# Appendix: Maximum tap spacing for nanoscale backside power vias

## Model, conventions and result

A straight power rail feeds a row of low-power cells. It has resistance $r$ per length, and the cells draw a steady current $i$ per length from it, uniform along the row and independent of the local voltage. Identical backside vias connect the rail to a supply plane. Each via has total resistance $R$, including its contacts, and touches the rail at a point. The centre-to-centre spacing of neighbouring vias is $s$. The plane is at one potential, and the rail continues without end in both directions. The quantities $r$, $i$, $R$ and $s$ are positive. The metal of the rail, molybdenum for example, enters through $r$.

The drop $d(x)$ is the potential of the plane minus the potential of the rail at position $x$. It covers the supply side of the circuit; a return rail has its own drop. The rail current $J(x)$ counts as positive when it flows towards larger $x$. Vias sit at $x_n=ns$ with integer $n$.

The worst drop on the rail is

$$d_{\max}=\frac{i r s^2}{8}+i s R, \tag{1}$$

and a limit $V>0$ on the drop permits spacings up to

$$s_{\max}=\frac{4R}{r}\left[\sqrt{1+\frac{rV}{2iR^2}}-1\right]. \tag{2}$$

## First derivation: current balance in one span

This route takes the state of the rail to repeat from via to via, $d(x+s)=d(x)$, and integrates the current along one span.

**Current in the span.** Consider $0<x<s$, between the vias at $0$ and $s$. The cells remove current $i\,dx$ from each element, and Ohm's law makes the rail potential fall in the direction of the current:

$$\frac{dJ}{dx}=-i,\qquad \frac{dd}{dx}=rJ .$$

With $J_0$ the current just to the right of the via at $0$, the first equation gives $J(x)=J_0-ix$. The second then gives

$$d(x)=d(0)+r\left(J_0x-\frac{i x^2}{2}\right).$$

Periodicity requires $d(s)=d(0)$, hence $J_0=is/2$. The current arriving at the right-hand via is $J(s^-)=-is/2$; it flows to the left, away from that via.

**Current in the via.** By periodicity the current just to the left of the via at $0$ is also $-is/2$. The via supplies the difference between the currents on its two sides:

$$J(0^+)-J(0^-)=\frac{is}{2}+\frac{is}{2}=is .$$

Its own resistance therefore produces the drop $d(0)=isR$.

**Worst point.** The profile in the span is

$$d(x)=isR+\frac{ir}{2}\,x(s-x). \tag{3}$$

Since $x(s-x)=s^2/4-(x-s/2)^2$, the largest drop lies at midspan, $x=s/2$. Its value is $isR+irs^2/8$, which is equation (1).

**Spacing.** Both terms of equation (1) increase with $s$, so the condition $d_{\max}\le V$ holds up to the positive root of

$$\frac{ir}{8}s^2+iRs-V=0 .$$

The quadratic formula gives

$$s=\frac{-iR+\sqrt{i^2R^2+irV/2}}{ir/4}.$$

Taking $iR$ out of the numerator yields equation (2). The other root is negative and describes no spacing.

## Second derivation: response to a test current

This route does not take the state to be periodic. It asks for the drop $d(a)$ at a chosen point $a$ and obtains it from the response of the whole rail to a unit current drawn at that point. The drop $d$ is required to be bounded along the rail.

**Equation for the full rail.** Each via injects the current $d(x_n)/R$. Current balance over the whole line reads

$$-\frac{1}{r}\frac{d^2d}{dx^2}+\frac{1}{R}\sum_n\delta(x-x_n)\,d(x)=i. \tag{4}$$

Let $g(x)$ be the drop per unit current when the cells are idle and a test current is drawn at $a$, with $0<a<s$:

$$-\frac{1}{r}\frac{d^2g}{dx^2}+\frac{1}{R}\sum_n\delta(x-x_n)\,g(x)=\delta(x-a). \tag{5}$$

**Response at the vias.** Away from the vias and from $a$, $g$ is a straight line. At a via its slope increases by $rg/R$. Write $g_n=g(x_n)$ and $\kappa=rs/R$. At every via that does not border the loaded span,

$$g_{n+1}+g_{n-1}=(2+\kappa)g_n .$$

The trial form $g_n\propto\lambda^n$ gives

$$\lambda+\frac1\lambda=2+\kappa,\qquad \lambda=1+\frac{\kappa}{2}-\sqrt{\kappa+\frac{\kappa^2}{4}} . \tag{6}$$

The two roots are positive, differ from one another and have product 1, so the smaller one satisfies $0<\lambda<1$. The response that dies out on both sides is

$$g_{-m}=A\lambda^m,\qquad g_{1+m}=B\lambda^m,\qquad m=0,1,2,\dots$$

In the loaded span, $g$ is the straight line from $A$ to $B$ plus a triangle $h(x)$ that vanishes at both vias and whose slope falls by $r$ at $a$:

$$h(x)=\begin{cases} r x(s-a)/s, & 0\le x\le a,\\ r a(s-x)/s, & a\le x\le s.\end{cases}$$

The slope conditions at the vias at $0$ and $s$, simplified with equation (6), are

$$\frac{A}{\lambda}-B=r(s-a),\qquad \frac{B}{\lambda}-A=ra .$$

Their solution is

$$A=\frac{\lambda r\,[\,s-a+\lambda a\,]}{1-\lambda^2},\qquad B=\frac{\lambda r\,[\,a+\lambda(s-a)\,]}{1-\lambda^2}. \tag{7}$$

Adding the two gives $A+B=rs\lambda/(1-\lambda)$. The geometric series over all vias then gives

$$\sum_n g_n=\frac{A+B}{1-\lambda}=\frac{rs\lambda}{(1-\lambda)^2}=\frac{rs}{\kappa}=R, \tag{8}$$

where equation (6) was used in the form $(1-\lambda)^2/\lambda=\kappa$. Equation (8) states that the vias together supply the unit test current.

**From the response to the drop.** Multiply equation (4) by $g$ and equation (5) by $d$, subtract, and integrate from $-L$ to $L$, with $L$ not at a via and large enough to enclose $a$. The via terms cancel. Integration by parts leaves

$$d(a)=i\int_{-L}^{L}g\,dx+\frac1r\left[g\frac{dd}{dx}-d\frac{dg}{dx}\right]_{-L}^{L}.$$

In every span, $d$ is a straight line between its via values plus the parabola $\tfrac12 ir\,(x-x_n)(x_{n+1}-x)$. A bounded $d$ thus has a bounded slope. Both $g$ and its slope fall off geometrically, so the bracket vanishes as $L\to\infty$ and

$$d(a)=i\int_{-\infty}^{\infty}g(x)\,dx. \tag{9}$$

**Area under the response.** The straight lines between via values form trapezoids. Each via value enters two neighbouring trapezoids with weight $s/2$, so their total area is $s\sum_n g_n=sR$. The triangle $h$ has base $s$ and height $ra(s-a)/s$, hence area $ra(s-a)/2$. Therefore

$$d(a)=i\left[sR+\frac{r}{2}a(s-a)\right]. \tag{10}$$

Continuity of $d$ extends this to $a=0$ and $a=s$. The same argument applies to every span, so the periodic profile is now a result. This profile also satisfies equation (4): its curvature is $-ir$ between vias, and its slope increases at each via by $irs=r\,d(0)/R$.

The product $a(s-a)$ of two lengths with fixed sum $s$ is largest when they are equal. Setting $a=s/2$ gives equation (1).

**Spacing from the via density.** Let $u=1/s$ be the number of vias per length. Setting the worst drop equal to $V$ and multiplying by $u^2$ gives

$$Vu^2-iRu-\frac{ir}{8}=0,\qquad u=\frac{iR+\sqrt{i^2R^2+irV/2}}{2V}.$$

This positive root is the smallest permitted density, because the worst drop decreases as $u$ increases. Its reciprocal is

$$s_{\max}=\frac{2V}{iR\left[1+\sqrt{1+rV/(2iR^2)}\right]}. \tag{11}$$

Multiplying numerator and denominator by $\sqrt{1+rV/(2iR^2)}-1$ turns equation (11) into equation (2).

## What each route assumes

Both routes use steady currents, uniform $r$ and $i$, a load independent of voltage, point contacts, equal and equally spaced vias, and a plane at one potential.

**The first route** adds the premise that the drop repeats from via to via. It uses Ohm's law for the via at one current, $is$. If a via had a nonlinear characteristic with voltage $f(I)$ at current $I$, the same steps would give the worst drop $f(is)+irs^2/8$ for the periodic state.

**The second route** replaces periodicity by boundedness of the drop. It needs a linear via law at all currents that occur, because the via terms cancel in the subtraction only if the same $R$ appears in equations (4) and (5). Uniformity of the load enters when $i$ is taken out of the integral. For a bounded load $i(x)$ that varies along the row, the same steps give $d(a)=\int g(x)\,i(x)\,dx$ for a bounded drop.

## Consequences and a model rail

Equation (11) has two limits:

$$s_{\max}\to\sqrt{\frac{8V}{ir}}\quad(R\to0),\qquad s_{\max}\to\frac{V}{iR}\quad(r\to0).$$

Both terms of equation (1) are positive, so $s_{\max}$ lies below each of these values when $r$ and $R$ are both positive. The via takes the share

$$\frac{is_{\max}R}{V}=\frac{2}{1+\sqrt{1+rV/(2iR^2)}}$$

of the permitted drop, and this share grows with $R$. It equals one half when $rV/(2iR^2)=8$, that is, at

$$R_{1/2}=\sqrt{\frac{rV}{16i}},\qquad s_{\max}(R_{1/2})=2\sqrt{\frac{V}{ir}} .$$

Starting from $R_{1/2}$, lowering the via resistance towards zero lengthens the permitted spacing by a factor that approaches $\sqrt2$.

For numbers, take a model metal rail of width $w=$ 20 nm and thickness $t=$ 40 nm, with an assumed effective resistivity $\rho=$ 1.5 × 10⁻⁷ Ω m. Then $r=\rho/(wt)=$ 188 Ω/µm. The assumed load is $i=$ 1 µA/µm, and the drop limit is $V=$ 10 mV. Three assumed via resistances give:

| $R$ (Ω) | $s_{\max}$ (µm) | rail part $irs^2/8$ (mV) | via part $isR$ (mV) |
|---:|---:|---:|---:|
| 50 | 19.6 | 9.02 | 0.981 |
| 200 | 16.8 | 6.63 | 3.37 |
| 800 | 9.73 | 2.22 | 7.78 |

The equal-share resistance of this model is $R_{1/2}=$ 342 Ω. It lies between the second and third entries: in the second row the rail takes the larger part of the drop, in the third row the via does. The spacing for a via without resistance would be 20.7 µm, which bounds every entry in the table.

The permitted spacing lies below both of its limits, approaching $\sqrt{8V/(ir)}$ at small via resistance and $V/(iR)$ at large. The plot shows all three against $R$ for the model rail, with $r=$ 188 Ω/µm, $i=$ 1 µA/µm and $V=$ 10 mV held fixed. The vertical line marks $R_{1/2}$, which lies in the crossover between the two limits, where the spacing is 14.6 µm.

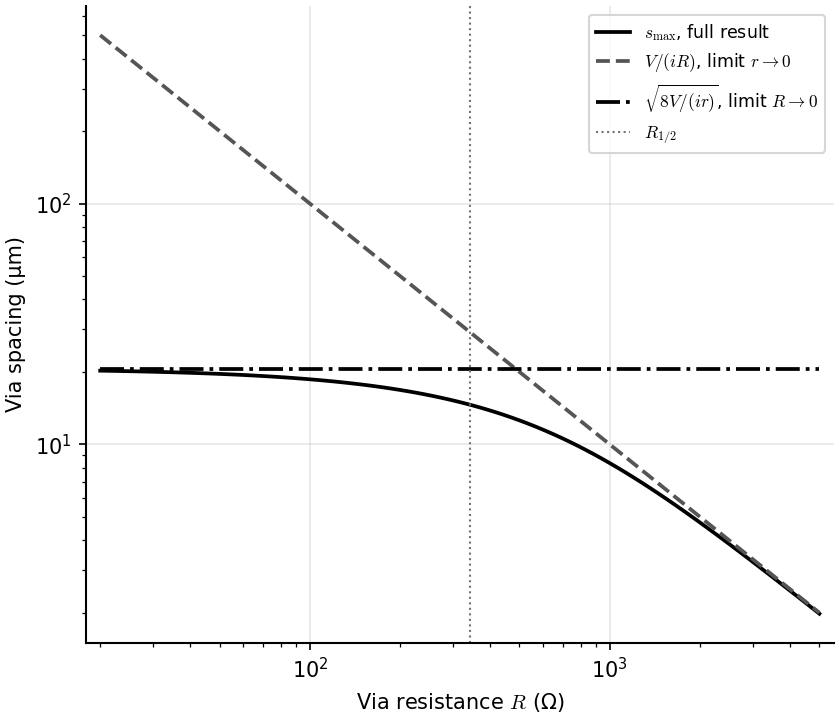

